Finite total silicon loss under an accumulating fluorocarbon film

STATEMENT

A silicon surface goes through repeated cycles of fluorocarbon deposition and ion-driven removal. Each cycle leaves the residual film on the silicon thicker by δ > 0, and the silicon loss per cycle decays with film thickness over a length L > 0. If the first cycle removes a silicon thickness e₀ > 0, the total loss over infinitely many cycles is finite:

E_∞ = e₀ / [1 − exp(−δ/L)].   (1)

After N cycles the accumulated loss is

E_N = e₀ [1 − exp(−Nδ/L)] / [1 − exp(−δ/L)],   (2)

and the loss still to come is

E_∞ − E_N = E_∞ exp(−Nδ/L).   (3)

The total lies between two simple bounds:

e₀ L/δ < E_∞ < e₀ (1 + L/δ).   (4)

A prescribed limit B > e₀ on the total loss is met, E_∞ ≤ B, if and only if

δ ≥ L ln[B/(B − e₀)].   (5)

CONVENTIONS AND PREMISES

Cycles are numbered n = 0, 1, 2, …, so the first cycle has n = 0. The residual film thickness at the start of cycle n is h_n, and the silicon thickness removed during that cycle is e_n. The sum over the first N cycles is E_N = e_0 + e_1 + … + e_(N−1), where e_0 is the same quantity as e₀. All thicknesses are measured along the surface normal.

P1. Constant accumulation. Every cycle adds the same net film thickness: h_(n+1) = h_n + δ, with δ > 0.

P2. Loss set by the film. The silicon loss in a cycle is a function e(h) of the film thickness h at the start of that cycle, so e_n = e(h_n).

P3. Proportional attenuation. A small extra film thickness dh lowers the loss by the fraction dh/L, with L independent of h: de/dh = −e/L for all h ≥ h_0.

P4. Steady dielectric removal. This premise serves the selectivity result alone. A dielectric exposed to the same cycles loses a constant thickness d > 0 per cycle.

PROOF

Step 1. Loss as a function of film thickness.

Multiply e(h) by exp(h/L) and differentiate. The product rule and P3 give

d/dh [e(h) exp(h/L)] = exp(h/L) [de/dh + e/L] = 0.

The product is therefore constant and equals its value at h_0, which is e₀ exp(h_0/L). Hence

e(h) = e₀ exp[−(h − h_0)/L].   (6)

Any film present before the first cycle is already contained in e₀. Only the thickness gained afterwards enters the exponent.

Step 2. Loss as a function of cycle number.

Applying P1 n times gives h_n = h_0 + nδ. Inserting this in (6) gives

e_n = e₀ exp(−nδ/L) = e₀ qⁿ, with q = exp(−δ/L).   (7)

Since δ/L > 0, the ratio q satisfies 0 < q < 1. Each cycle thus removes q times the silicon thickness removed by the cycle before it.

Step 3. Sum over N cycles.

Write the sum and q times the sum:

E_N = e₀ (1 + q + q² + … + q^(N−1)),
q E_N = e₀ (q + q² + … + q^(N−1) + q^N).

Subtracting the second line from the first cancels every term except the first and the last:

(1 − q) E_N = e₀ (1 − q^N).

Division by 1 − q is allowed because q < 1. With q^N = exp(−Nδ/L) the result is (2).

Step 4. Infinitely many cycles.

As N grows without limit, Nδ/L does too, and exp(−Nδ/L) tends to zero. The numerator of (2) tends to e₀ while the denominator stays fixed, which proves (1).

Step 5. Loss still to come.

Subtracting (2) from (1) leaves

E_∞ − E_N = e₀ q^N/(1 − q) = E_∞ q^N,

which is (3).

Step 6. Bounds.

Set x = δ/L > 0. The inequality exp(−x) > 1 − x holds for x > 0, because the exponential lies above its tangent at zero. It gives 1 − exp(−x) < x, and taking reciprocals of these positive quantities gives

1/[1 − exp(−x)] > 1/x.

The same tangent argument for the rising exponential gives exp(x) > 1 + x, so exp(−x) < 1/(1 + x). Then 1 − exp(−x) > x/(1 + x), and

1/[1 − exp(−x)] < (1 + x)/x = 1 + 1/x.

Multiplying both results by e₀ proves (4).

The total loss E_∞ is compared with its two bounds (4) as a function of δ/L, with all losses in units of e₀, so that the curves hold for any e₀ and L. Towards small δ/L the three curves draw together on the logarithmic scale. Towards large δ/L the total levels off at e₀ and the upper bound approaches it, while the lower bound keeps falling.

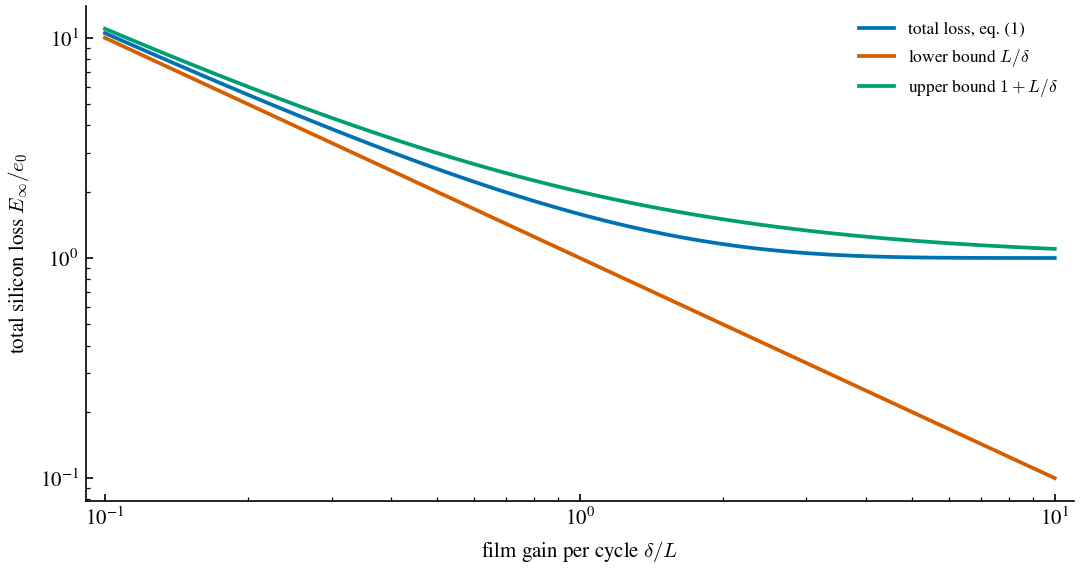

Step 7. Accumulation needed for a loss limit.

The condition E_∞ ≤ B reads e₀/(1 − q) ≤ B. Both 1 − q and B are positive, so it is equivalent to 1 − q ≥ e₀/B, or q ≤ (B − e₀)/B. For B > e₀ the right side is positive and logarithms may be taken:

−δ/L ≤ ln[(B − e₀)/B].

Multiplication by −L reverses the inequality and gives (5). For B ≤ e₀ no finite δ suffices, because q > 0 makes E_∞ larger than e₀.

CONSEQUENCES

Role of accumulation. If δ were zero, (7) would give e_n = e₀ in every cycle and E_N = N e₀, which grows without limit. Under P2 and P3, a constant film thickness therefore does not bound the total loss, however small e₀ is, whereas any constant gain δ > 0 does.

Film thickness as the price. The share of the total loss still to come after N cycles is, by (3),

(E_∞ − E_N)/E_∞ = exp(−Nδ/L) = exp[−(h_N − h_0)/L].

To bring this share down to f or less, with 0 < f < 1, the film must gain at least L ln(1/f). The required number of cycles is the smallest integer N that satisfies

N ≥ (L/δ) ln(1/f).   (8)

The film gain needed for a given share does not depend on δ, but the total E_∞ does. A larger δ lowers q and hence E_∞.

Selectivity. Define the cumulative selectivity as the dielectric thickness removed divided by the silicon thickness removed. With P4 it is

S_N = N d/E_N.   (9)

Since E_N < E_∞, it follows that S_N > N d/E_∞, so S_N grows without limit. It also rises at every cycle. By (7), e_N is smaller than every earlier loss and hence smaller than their mean E_N/N. Adding e_N to the sum therefore lowers the mean loss per cycle, and S_N, which is d divided by that mean, increases.

NUMERICAL ILLUSTRATION: CARBON-RICH C₄F₆ FILM WITH δ = L

The model system is silicon under a carbon-rich film deposited from C₄F₆, with the net gain per cycle equal to the attenuation length. The assumed parameters are L = 0.5 nm, a first-cycle silicon loss e₀ = 0.4 nm and a dielectric removal d = 0.6 nm per cycle. The results below belong to this model.

With δ = L the ratio of successive losses is q = exp(−1) = 0.3679. Equation (1) becomes

E_∞ = e₀/[1 − exp(−1)] = 1.582 e₀ = 0.633 nm.

All cycles after the first together remove E_∞ − e₀ = 0.233 nm, which is less than the first cycle removes alone. The first four cycles contribute as follows.

Cycle n | loss e_n (nm) | accumulated loss E_(n+1) (nm)
0 | 0.400 | 0.400
1 | 0.147 | 0.547
2 | 0.0541 | 0.601
3 | 0.0199 | 0.621

The bounds (4) are e₀ and 2e₀, that is, 0.400 nm and 0.800 nm, and E_∞ lies between them.

For a remaining share of at most f = 0.01, equation (8) requires N ≥ ln(1/f) = 4.61, hence 5 cycles. The film has then gained 2.50 nm.

After 20 cycles the dielectric has lost 12 nm and the silicon 0.633 nm. The cumulative selectivity (9) is 19.0, compared with d/e₀ = 1.50 in the first cycle.

If the total silicon loss may reach B = 2e₀, equation (5) gives the smallest sufficient film gain per cycle as L ln 2 = 0.347 nm. The setting δ = L exceeds this value and meets the limit.